\section*{Question}

\textbf{When does a linear Dirac potential bind, and why do its levels collapse?}

I have the one-dimensional Dirac equation with a scalar potential (a position-dependent mass) $S=m+ax$ and a vector potential (a potential energy) $V=bx$. For which $a$ and $b$ are there bound states, and what are their energies? I would like to see two independent derivations that also settle the case $|b|=|a|$, with the assumptions of each. How does the result carry over to the Landau levels of graphene in crossed electric and magnetic fields?

\section*{Answer}

Use units with $\hbar=v=1$, where $v$ is the limiting speed in the Dirac equation. On the whole real line take
\begin{equation}\label{eq:H}
H=\sigma_y\,p+\sigma_z\,(m+ax)+bx,\qquad p=-i\frac{d}{dx},\qquad \beta=\frac{b}{a},
\end{equation}
with the standard Pauli matrices, real constants $m,a,b$, and $a\neq0$. A bound state is a nonzero square-integrable solution of $H\psi=E\psi$ with real $E$. We shall prove that bound states exist if and only if $|b|<|a|$, and that their energies are
\begin{equation}\label{eq:result}
E_{n,\pm}=-\beta m\pm\sqrt{2n|a|}\,\bigl(1-\beta^2\bigr)^{3/4},\qquad n=0,1,2,\dots
\end{equation}
The value $n=0$ counts once, and each level is nondegenerate.

Conjugation with $\sigma_y$ reverses the signs of $m$ and $a$ and leaves $b$, $\beta m$ and $\beta^2$ unchanged, so we may take $a>0$. The substitution
\begin{equation}\label{eq:shift}
\xi=x+\frac{m}{a},\qquad \varepsilon=E+\beta m
\end{equation}
removes $m$ and turns the eigenvalue problem into
\begin{equation}\label{eq:family}
(H_0+\beta a\xi)\,\psi=\varepsilon\psi,\qquad H_0=\sigma_y\,p+\sigma_z\,a\xi .
\end{equation}
With $\psi=(u,w)^T$ and a prime for $d/d\xi$, this reads
\begin{equation}\label{eq:system}
u'=Kw,\qquad w'=Lu,\qquad K=\varepsilon+(1-\beta)a\xi,\qquad L=(1+\beta)a\xi-\varepsilon .
\end{equation}
The coefficients are real, so $u$ and $w$ can be taken real. Both routes start here.

\subsection*{Route 1: solving the differential equations}

\textbf{The case $|\beta|<1$.} Put $\kappa=\sqrt{1-\beta^2}$ and rescale the components, $U=\sqrt{1+\beta}\,u$ and $W=\sqrt{1-\beta}\,w$. The two coefficients then have the same slope:
\begin{equation}
U'=\Bigl(\kappa a\xi+\frac{(1+\beta)\varepsilon}{\kappa}\Bigr)W,\qquad
W'=\Bigl(\kappa a\xi-\frac{(1-\beta)\varepsilon}{\kappa}\Bigr)U .
\end{equation}
Define
\begin{equation}\label{eq:r}
\Omega=\kappa a,\qquad r=\xi+\frac{\beta\varepsilon}{\kappa^2a},
\end{equation}
so that the brackets become $\Omega r+\varepsilon/\kappa$ and $\Omega r-\varepsilon/\kappa$. The combinations $f=U-W$ and $g=U+W$ obey
\begin{equation}\label{eq:ladder}
\Bigl(\frac{d}{dr}+\Omega r\Bigr)f=\frac{\varepsilon}{\kappa}\,g,\qquad
\Bigl(-\frac{d}{dr}+\Omega r\Bigr)g=\frac{\varepsilon}{\kappa}\,f .
\end{equation}
The map from $(u,w)$ to $(f,g)$ is constant and invertible, so it preserves square integrability. Eliminating $g$ gives
\begin{equation}\label{eq:osc}
\Bigl(-\frac{d^2}{dr^2}+\Omega^2r^2\Bigr)f=\Bigl(\frac{\varepsilon^2}{\kappa^2}+\Omega\Bigr)f .
\end{equation}
For each trial value of $\varepsilon$, the variable $r$ is a translate of $\xi$, so this is the harmonic oscillator equation on the whole line. It has a nonzero square-integrable solution precisely when the bracket on the right equals $(2n+1)\Omega$. That solution is the normalised Hermite function $\phi_n(r)\propto \mathcal{H}_n(\sqrt{\Omega}\,r)\,e^{-\Omega r^2/2}$, where $\mathcal{H}_n$ is the Hermite polynomial and the prefactor is positive. Hence
\begin{equation}\label{eq:quant}
\varepsilon^2=2n\Omega\kappa^2=2na\,(1-\beta^2)^{3/2}.
\end{equation}

It remains to count the solutions of the first-order system. If $\varepsilon\neq0$, then $f$ cannot vanish identically, since \eqref{eq:ladder} would make $g$ vanish too. Thus $n\geq1$, and the relation $(d/dr+\Omega r)\phi_n=\sqrt{2n\Omega}\,\phi_{n-1}$ gives one state for each sign of $\varepsilon$:
\begin{equation}\label{eq:states}
f=\phi_n(r),\qquad g=\pm\phi_{n-1}(r),\qquad \varepsilon=\pm\kappa\sqrt{2n\Omega}.
\end{equation}
If $\varepsilon=0$, the equations decouple into $f\propto e^{-\Omega r^2/2}$ and $g\propto e^{+\Omega r^2/2}$. Square integrability forces $g=0$, which leaves a single state. With \eqref{eq:shift}, this is the spectrum \eqref{eq:result}.

\textbf{The case $|\beta|=1$.} Exchanging $u$ and $w$ while reversing the signs of $\varepsilon$ and $\beta$ leaves \eqref{eq:system} unchanged, so it suffices to treat $\beta=1$. Then $u'=\varepsilon w$ and
\begin{equation}
u''=\varepsilon\,(2a\xi-\varepsilon)\,u .
\end{equation}
For $\varepsilon\neq0$ this is Airy's equation. Each nonzero solution oscillates on one half-line with an envelope proportional to $|\xi|^{-1/4}$, so $\int u^2\,d\xi$ diverges. The remaining solution $u=0$ gives $w=0$. For $\varepsilon=0$ the component $u$ is constant and must vanish; then $w$ is constant and must vanish as well. There is no bound state.

\textbf{The case $|\beta|>1$.} For $\xi$ to the right of the zeros of $K$ and $L$, the product $KL$ is negative. Introduce
\begin{equation}
\tau=\int^{\xi}\sqrt{-KL}\;d\xi,\qquad \eta=\Bigl|\frac{L}{K}\Bigr|^{1/4},\qquad \chi=\eta u .
\end{equation}
The equation $(u'/K)'=Lu$, which follows from \eqref{eq:system}, becomes
\begin{equation}
\frac{d^2\chi}{d\tau^2}+\Bigl(1-\frac{1}{\eta}\frac{d^2\eta}{d\tau^2}\Bigr)\chi=0 .
\end{equation}
At large $\xi$ the variable $\tau$ grows as $\xi^2$, while $\eta$ is a power series in $1/\xi$ with a nonzero constant term. The term containing $\eta$ is therefore $O(\tau^{-5/2})$ and integrable. Under this condition the Liouville--Green theorem gives $\chi=C\cos(\tau+\delta)+o(1)$, with $C\neq0$ for each nonzero solution. So $u$ oscillates with an amplitude that tends to a nonzero constant, and again there is no bound state.

\subsection*{Route 2: sum rules and the flow of the levels with $\beta$}

This route finds the slope $d\varepsilon/d\beta$ from integral identities and integrates it from $\beta=0$.

\textbf{Force balance and the threshold.} Suppose that a bound state exists for some real $\beta$, normalised by $\int(u^2+w^2)\,d\xi=1$. Define $Q=Kw^2-Lu^2$. When $Q$ is differentiated with \eqref{eq:system}, the terms in $uw$ cancel:
\begin{equation}\label{eq:Q}
Q'=a\bigl[(1-\beta)w^2-(1+\beta)u^2\bigr].
\end{equation}
The right side is integrable, so $Q$ has limits at $\pm\infty$. Since $|Q|$ is bounded by a constant times $(1+|\xi|)(u^2+w^2)$, a nonzero limit would make $u^2+w^2$ at least a positive constant times $1/|\xi|$ far out, contrary to the normalisation. Both limits therefore vanish. Integrating \eqref{eq:Q} and using the normalisation gives
\begin{equation}\label{eq:weights}
\int u^2\,d\xi=\frac{1-\beta}{2},\qquad \int w^2\,d\xi=\frac{1+\beta}{2}.
\end{equation}
Equivalently, $a\langle\sigma_z\rangle+b=0$: the mean scalar force cancels the vector force.

For $|\beta|>1$ one of the integrals in \eqref{eq:weights} would be negative. For $|\beta|=1$ one component would vanish identically; by \eqref{eq:system} the other would be constant and could not be normalised. Bound states thus require $|\beta|<1$.

\textbf{The starting point.} From $\sigma_y\sigma_z=i\sigma_x$ and $[p,\xi]=-i$,
\begin{equation}\label{eq:square}
H_0^2=p^2+a^2\xi^2+a\sigma_x .
\end{equation}
Its eigenvalues are $(2j+1)a\pm a$ with $j=0,1,2,\dots$, so zero occurs once and $2na$ occurs twice for each $n\geq1$. Since $\sigma_x$ anticommutes with $H_0$, each such pair contains one positive and one negative eigenvalue of $H_0$. The levels at $\beta=0$ are therefore $0$ and $\pm\sqrt{2na}$, each simple.

\textbf{Following the levels.} The domain of $H_0$ consists of the square-integrable spinors for which $\psi'$ and $\xi\psi$ are square integrable. On it, \eqref{eq:square} implies $\|H_0\psi\|^2\geq\|a\xi\psi\|^2-a\|\psi\|^2$, and hence
\begin{equation}\label{eq:bound}
\|\beta a\xi\psi\|\leq|\beta|\,\bigl(\|H_0\psi\|+\sqrt{a}\,\|\psi\|\bigr).
\end{equation}
For $|\beta|<1$ the perturbation has relative bound less than one. By the Kato--Rellich theorem, $H_0+\beta a\xi$ is then self-adjoint on the domain of $H_0$, and it inherits the compact resolvent of $H_0$. A self-adjoint family that is linear in a parameter, with fixed domain and compact resolvent, falls under Rellich's theorem: it has a complete set of eigenvectors which, with their eigenvalues, are analytic in the parameter, here on $-1<\beta<1$. Each level thus continues a level of $H_0$, and along each branch the Hellmann--Feynman theorem gives
\begin{equation}\label{eq:HF}
\frac{d\varepsilon}{d\beta}=a\langle\xi\rangle .
\end{equation}

\textbf{Two more sum rules.} To find $\langle\xi\rangle$, define
\begin{equation}
X=(1+\beta)a\int\xi u^2\,d\xi,\qquad Y=(1-\beta)a\int\xi w^2\,d\xi .
\end{equation}
Because $\xi\psi$ is square integrable, the functions $uw$ and $\xi Q$ are integrable and have integrable derivatives. Those derivatives consequently integrate to zero. Apply this to $(uw)'=Kw^2+Lu^2$ and to $(\xi Q)'=Q+\xi Q'$, using \eqref{eq:Q} and \eqref{eq:weights}:
\begin{equation}
\beta\varepsilon+X+Y=0,\qquad \varepsilon+2(Y-X)=0 .
\end{equation}
The solution is $X=\varepsilon(1-2\beta)/4$ and $Y=-\varepsilon(1+2\beta)/4$, so
\begin{equation}\label{eq:mean}
a\langle\xi\rangle=\frac{X}{1+\beta}+\frac{Y}{1-\beta}=-\frac{3\beta\,\varepsilon}{2(1-\beta^2)} .
\end{equation}

\textbf{Integration.} Equations \eqref{eq:HF} and \eqref{eq:mean} form a linear differential equation that is the same for all levels. Its solution is
\begin{equation}
\varepsilon(\beta)=\varepsilon(0)\exp\Bigl(-\frac32\int_0^\beta\frac{s\,ds}{1-s^2}\Bigr)=\varepsilon(0)\,(1-\beta^2)^{3/4}.
\end{equation}
The common factor is positive, so the levels stay distinct. Inserting $\varepsilon(0)=\pm\sqrt{2na}$ and undoing \eqref{eq:shift} gives \eqref{eq:result} once more.

\subsection*{What each route assumes}

\textbf{Both routes} assume the single-particle Hamiltonian \eqref{eq:H}, potentials that are linear on the whole line, $a\neq0$, and square integrability as the boundary condition. They share the reduction to \eqref{eq:system} and the spectrum of the harmonic oscillator.

\textbf{Route 1} uses linearity to make the slopes of $K$ and $L$ equal by a constant rescaling, which is real and invertible for $|\beta|<1$. It needs the oscillator spectrum at each such $\beta$. To exclude bound states it needs the asymptotic forms of the Airy functions and the Liouville--Green theorem. It treats each $\beta$ separately, requires no continuity of the levels in $\beta$, and supplies the eigenfunctions.

\textbf{Route 2} obtains the threshold from the differential equations and square integrability alone. For the energies it needs the oscillator spectrum at $\beta=0$, together with the Kato--Rellich, Rellich and Hellmann--Feynman theorems, whose conditions follow from \eqref{eq:square} and \eqref{eq:bound}. Linearity enters by making the sum rules close on the zeroth and first moments of $u^2$ and $w^2$. It uses no explicit eigenfunction at $\beta\neq0$.

\subsection*{The collapse}

Hold $a>0$ and $m$ fixed. By \eqref{eq:result}, each level of fixed $n$ approaches $-\beta m$ as $|\beta|\to1$. The number of levels with $|E+\beta m|\leq\Delta$, for a fixed $\Delta>0$, is
\begin{equation}
N=1+2\Bigl\lfloor\frac{\Delta^2}{2a\,(1-\beta^2)^{3/2}}\Bigr\rfloor ,
\end{equation}
which diverges in this limit. The oscillator length of the states \eqref{eq:states} and their mean position \eqref{eq:mean} are
\begin{equation}\label{eq:size}
\ell=\Omega^{-1/2}=\frac{(1-\beta^2)^{-1/4}}{\sqrt a},\qquad
\langle\xi\rangle_{n,\pm}=\mp\frac32\,\beta\sqrt{2n}\;\ell .
\end{equation}
So the states spread without bound as their energies merge, and the two members of each pair with $n\geq1$ move off in opposite directions.

The scaled energy $(E_{n,+}+\beta m)/\sqrt{a}$ is plotted against $\beta$ at fixed $a$ and $m$ for $n=1$ to $4$; the levels $E_{n,-}$, not drawn, are the mirror images below zero, and the level $n=0$ stays at zero. Each curve starts from $\sqrt{2n}$ at $\beta=0$ and shrinks by the same factor $(1-\beta^2)^{3/4}$. The ladder changes little at small $|\beta|$, then closes with a vertical tangent as $|\beta|\to1$, where the bound states cease to exist.

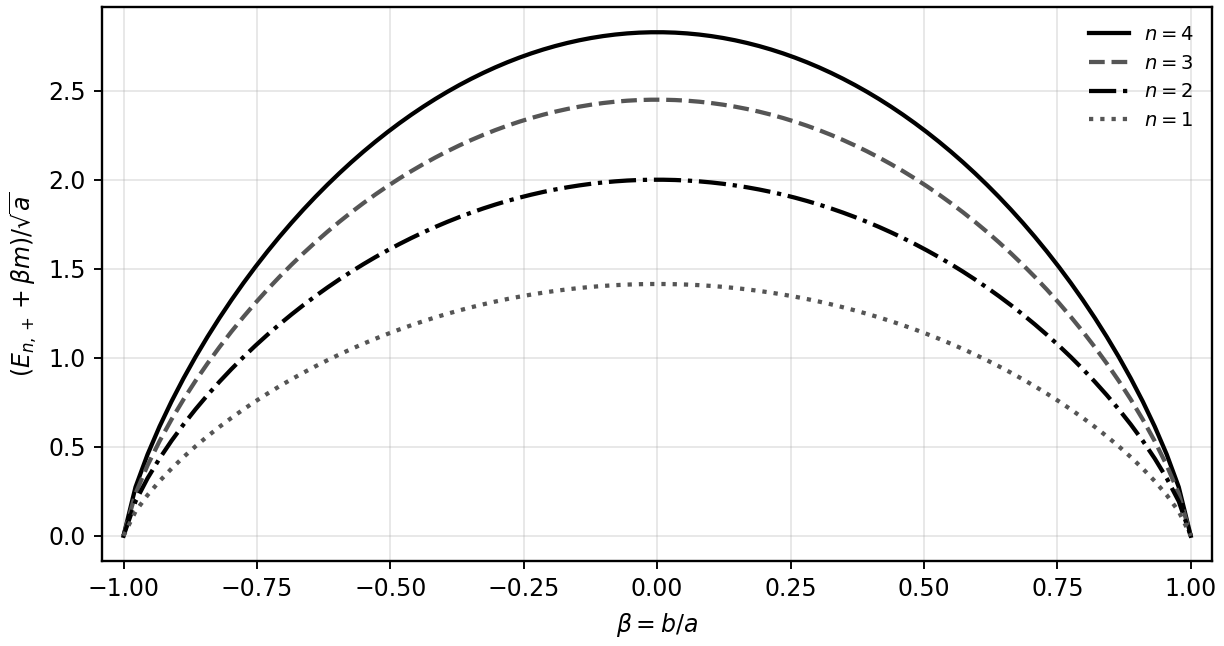

\subsection*{Graphene in crossed fields}

Model graphene as a single massless Dirac cone of speed $v$ in an infinite $xy$ plane, occupied by one spinless particle of charge $-e$, with $e>0$. Apply a uniform perpendicular magnetic field $B>0$ in the gauge $\mathbf A=(0,Bx)$, and a uniform electric field $\mathcal E$ along $x$. Choose the spinor basis in which $\sigma_y$ and $\sigma_z$ multiply the $x$ and $y$ components of the kinetic momentum. For states proportional to $e^{iky}$, in SI units,
\begin{equation}
H=v\,\sigma_y\,p_x+\sigma_z\,(\hbar vk+evBx)+e\mathcal Ex .
\end{equation}
This is \eqref{eq:H} with $m=\hbar vk$, $a=evB$ and $b=e\mathcal E$, so that $\beta=\mathcal E/(vB)$. Restoring units replaces $2n|a|$ by $2n\hbar v|a|$ in \eqref{eq:result}:
\begin{equation}\label{eq:landau}
E_{n,\pm}(k)=-\hbar k\,\frac{\mathcal E}{B}\pm v\sqrt{2n\hbar eB}\,\Bigl(1-\frac{\mathcal E^2}{v^2B^2}\Bigr)^{3/4}.
\end{equation}
States confined in $x$ exist if and only if $|\mathcal E|<vB$. Their group velocity along $y$ is $\hbar^{-1}\partial E/\partial k=-\mathcal E/B$. The velocity operator along $y$ is $v\sigma_z$, and the force balance $\langle\sigma_z\rangle=-\beta$ gives the same drift. The ladder therefore collapses when the drift needed to cancel the electric force reaches the speed $v$.

For a model with an assumed speed $v=$ 1000 km/s at $B=$ 2 T, the critical field is $vB=$ 20 kV/cm. At zero electric field the first spacing $E_{1,+}-E_0$ is 51.3 meV and $\ell=\sqrt{\hbar/(eB)}$ is 18.1 nm. Equations \eqref{eq:landau} and \eqref{eq:size} give the following values for this model at fixed $k$, with $\xi$ measured from $x=-\hbar k/(eB)$.

\begin{center}
\begin{tabular}{ccccc}
$\beta$ & $\mathcal E$ (kV/cm) & $E_{1,+}-E_0$ (meV) & $\ell$ (nm) & $\langle\xi\rangle_{1,+}$ (nm)\\
\hline
0.3 & 6 & 47.8 & 18.6 & −11.8 \\
0.6 & 12 & 36.7 & 20.3 & −25.8 \\
0.9 & 18 & 14.8 & 27.5 & −52.5 \\
0.99 & 19.8 & 2.72 & 48.3 & −101 \\
\end{tabular}
\end{center}